# Diffusive smoothing of a buried bump during multilayer growth

A bump on a mask substrate is copied upward by the films grown over it. This page derives its shape on the top surface when growth smooths the film linearly. A Gaussian bump stays Gaussian: it becomes wider and lower, and its volume is unchanged.

## Premises and conventions

- $\mathbf r=(x,y)$ is the position in the substrate plane, $r=|\mathbf r|$, and $z$ is the nominal film thickness deposited so far. The variable $z$ plays the part that time plays in a diffusion equation.
- The actual surface lies at height $z+h(\mathbf r,z)$ above the flat substrate, so $h$ is the deviation from a perfectly flat film.
- The growth law is linear and isotropic:

$$\frac{\partial h}{\partial z}=\nu(z)\,\nabla^2h,\qquad \nabla^2=\frac{\partial^2}{\partial x^2}+\frac{\partial^2}{\partial y^2},\qquad \nu\ge 0 .$$

- The coefficient $\nu$ is constant within each layer and may change from layer to layer. At an interface $h$ is continuous: the next layer starts on the surface that the previous one left.
- The substrate plane is unbounded. At each $z$, $h$ and its first and second derivatives are continuous in $\mathbf r$ and decay fast enough for the integrals below to exist, for boundary terms at infinity to vanish, and for $\partial/\partial z$ to be taken under the integral.
- The film starts on the bump

$$h(\mathbf r,0)=h_0\,e^{-r^2/w_0^2},\qquad h_0>0 .$$

Here $w_0$ is the radius at which the height has fallen to $1/e$ of its peak.

The left side of the growth law is a length divided by a length, and $\nabla^2h$ is an inverse length. Hence $\nu$ is a length, called the **smoothing length**. For $\nu=0$ the bump is copied without change.

## Step 1: solve the growth law for each wavevector

Define the Fourier transform in the plane by

$$\tilde h(\mathbf q,z)=\int h(\mathbf r,z)\,e^{-i\mathbf q\cdot\mathbf r}\,d^2r .$$

Two integrations by parts move both derivatives of $\nabla^2h$ onto the exponential. Since $\nabla^2e^{-i\mathbf q\cdot\mathbf r}=-q^2e^{-i\mathbf q\cdot\mathbf r}$, the growth law becomes an ordinary differential equation for each $\mathbf q$:

$$\frac{\partial\tilde h}{\partial z}=-\nu(z)\,q^2\,\tilde h .$$

Integrating it through the layers, with $\tilde h$ continuous at each interface, gives

$$\tilde h(\mathbf q,D)=\tilde h(\mathbf q,0)\,e^{-q^2S},\qquad S=\int_0^D\nu(z)\,dz .$$

All the growth conditions enter through the one quantity $S$, which is an area. For layers of thickness $d_j$ and smoothing length $\nu_j$ it is $S=\sum_j\nu_jd_j$. The order of the layers therefore does not affect the final surface.

## Step 2: transform the starting bump

The Gaussian factorises into a function of $x$ and a function of $y$, so a one-dimensional integral suffices. The sine part of the exponential integrates to zero by symmetry, which leaves

$$I(k)=\int_{-\infty}^{\infty}e^{-x^2/a^2}\cos(kx)\,dx .$$

Differentiate with respect to $k$, write $x\,e^{-x^2/a^2}=-\tfrac{a^2}{2}\,\tfrac{d}{dx}e^{-x^2/a^2}$, and integrate by parts:

$$\frac{dI}{dk}=-\int_{-\infty}^{\infty}x\,e^{-x^2/a^2}\sin(kx)\,dx=-\frac{a^2k}{2}\,I(k).$$

With $I(0)=\sqrt\pi\,a$ the solution is $I(k)=\sqrt\pi\,a\,e^{-a^2k^2/4}$. Multiplying the $x$ and $y$ factors, with $a=w_0$ and $q^2=q_x^2+q_y^2$, gives

$$\tilde h(\mathbf q,0)=\pi h_0w_0^2\,e^{-q^2w_0^2/4}.$$

## Step 3: return to real space

Insert this transform into the result of Step 1 and collect the exponents:

$$\tilde h(\mathbf q,D)=\pi h_0w_0^2\,e^{-q^2w^2/4},\qquad w^2=w_0^2+4S .$$

By Step 2, a Gaussian of peak height $h_D$ and radius $w$ has the transform $\pi h_Dw^2e^{-q^2w^2/4}$. The two expressions agree for every $\mathbf q$ when $h_Dw^2=h_0w_0^2$. A continuous integrable function is determined by its Fourier transform, so

$$\boxed{\,h(\mathbf r,D)=\frac{h_0w_0^2}{w_0^2+4S}\,\exp\!\left(-\frac{r^2}{w_0^2+4S}\right)}$$

For a single constant $\nu$, $S=\nu D$, and therefore

$$w^2=w_0^2+4\nu D,\qquad h_D=\frac{h_0w_0^2}{w_0^2+4\nu D}.$$

A multilayer obeys the same two formulas if $\nu$ is replaced by its thickness average $\bar\nu=S/D$.

## Step 4: check the volume and the factor 4

The volume of the bump is $V=\int h\,d^2r=\tilde h(\mathbf 0,z)$. At $\mathbf q=\mathbf 0$ the decay factor of Step 1 equals 1, so $V$ does not depend on $z$. For the Gaussian,

$$V=\pi h_0w_0^2=\pi h_Dw^2 .$$

The factor 4 follows separately from the second moment. Multiply the growth law by $r^2$, integrate over the plane, and use two integrations by parts together with $\nabla^2r^2=4$:

$$\frac{d}{dz}\int r^2h\,d^2r=\nu\int h\,\nabla^2r^2\,d^2r=4\nu V .$$

For a Gaussian of radius $w$, $\int r^2h\,d^2r=w^2V$. Dividing by the constant $V$ gives $dw^2/dz=4\nu$, in agreement with Step 3.

## What the result implies

**Slope.** The magnitude of the radial slope is $2rh/w^2$. Setting the derivative of $r\,e^{-r^2/w^2}$ to zero places its maximum at $r=w/\sqrt2$, where

$$s_{\max}=\sqrt{\frac{2}{e}}\;\frac{h_D}{w}=\sqrt{\frac{2}{e}}\;\frac{h_0w_0^2}{w^3}.$$

Since $w$ does not decrease during growth, the steepest slope does not increase.

**Where the volume goes.** Let $g=w^2/w_0^2$ with $g>1$. The final profile lies above the initial one where $e^{-r^2/w^2}/g>e^{-r^2/w_0^2}$. Taking logarithms turns this condition into $r>r_c$, with

$$r_c^2=w_0^2\,\frac{g\ln g}{g-1}.$$

The centre sinks relative to the flat film and the region outside $r_c$ rises. A Gaussian of radius $w$ has the fraction $e^{-r_c^2/w^2}$ of its volume outside $r_c$. At the crossing, $e^{-r_c^2/w_0^2}=e^{-r_c^2/w^2}/g$, so the fraction of the volume moved outward across $r_c$ is

$$F=e^{-r_c^2/w^2}-e^{-r_c^2/w_0^2}=g^{-1/(g-1)}\left(1-\frac1g\right).$$

**Smoothing length for a chosen peak.** Consider $N$ periods, each with a silicon layer ($\nu_S,d_S$) and a molybdenum layer ($\nu_M,d_M$). Then $S=N(\nu_Sd_S+\nu_Md_M)$. To reach a peak ratio $p=h_D/h_0$ with $0<p<1$, set $w_0^2/(w_0^2+4S)=p$ and solve for $\nu_S$:

$$\nu_S=\frac{1}{d_S}\left[\frac{w_0^2}{4N}\left(\frac1p-1\right)-\nu_Md_M\right].$$

If the bracket is negative, the molybdenum layers alone already bring the peak below $p\,h_0$.

## Numerical illustration: ion-assisted silicon growth

Take a model stack of 40 periods, each with 4.2 nm of silicon and 2.8 nm of molybdenum. The total thickness is $D=$ 280 nm. The buried bump has $h_0=$ 5 nm and $w_0=$ 30 nm.

The smoothing lengths are assumed model parameters. Molybdenum has an assumed $\nu_M=$ 0.2 nm in both cases. Silicon has an assumed $\nu_S=$ 0.3 nm without ion assistance and an assumed, raised $\nu_S=$ 2 nm with it. The numbers below are thus results of this model.

For the ion-assisted case,

$$S=N(\nu_Sd_S+\nu_Md_M)=358\ \mathrm{nm^2},$$

which corresponds to an average smoothing length $\bar\nu=$ 1.28 nm. The formulas above then give:

| Quantity | Substrate | Top surface, no ion assistance | Top surface, ion-assisted silicon |
|---|---|---|---|
| $1/e$ radius (nm) | 30 | 34.5 | 48.3 |
| Peak height (nm) | 5 | 3.78 | 1.93 |
| Steepest slope | 0.143 | 0.0939 | 0.0342 |
| Volume (nm³) | 1.41 × 10⁴ | 1.41 × 10⁴ | 1.41 × 10⁴ |

Raising the silicon smoothing length lowers the final peak from 3.78 nm to 1.93 nm. The equal volumes in the last row show that the bump has been spread out, not removed. In the ion-assisted case the initial and final profiles cross at $r_c=$ 37.4 nm, and 33.8 % of the volume has moved outward across that circle.

Inside $r_c$ the ion-assisted top surface lies below the substrate bump, and outside $r_c$ it lies above it. The curves show the height $h$ against the distance $r$ from the bump's centre, for the substrate and for the top surface in both cases, with $h_0=$ 5 nm, $w_0=$ 30 nm and the stack of 40 periods held fixed.

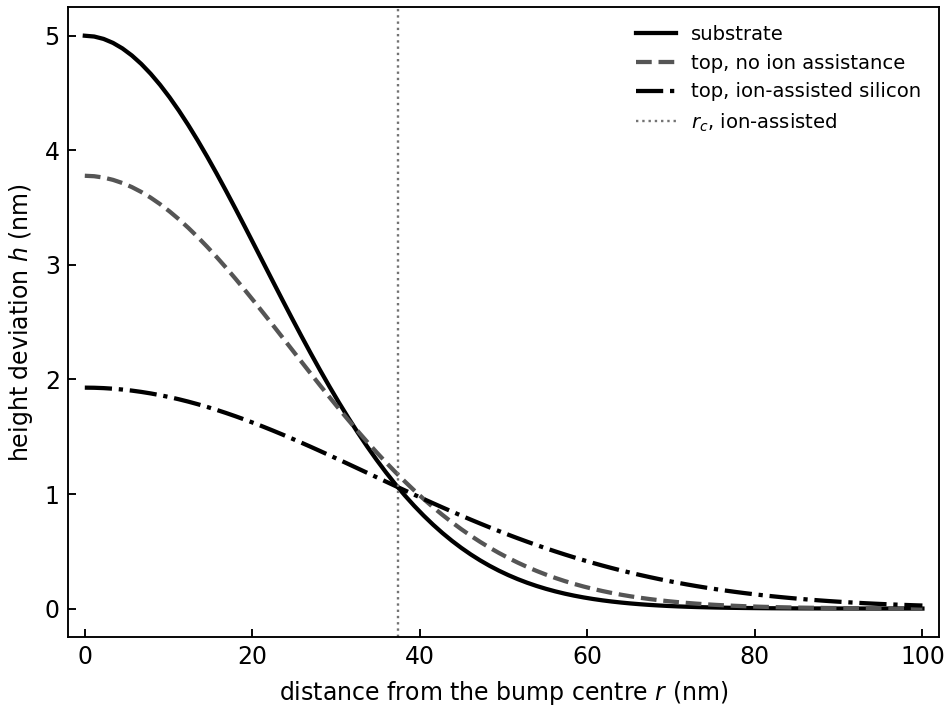

To halve the peak exactly, set $p=1/2$ in the last formula of the previous section. The required silicon smoothing length is $\nu_S=$ 1.21 nm, which lies between the two assumed values.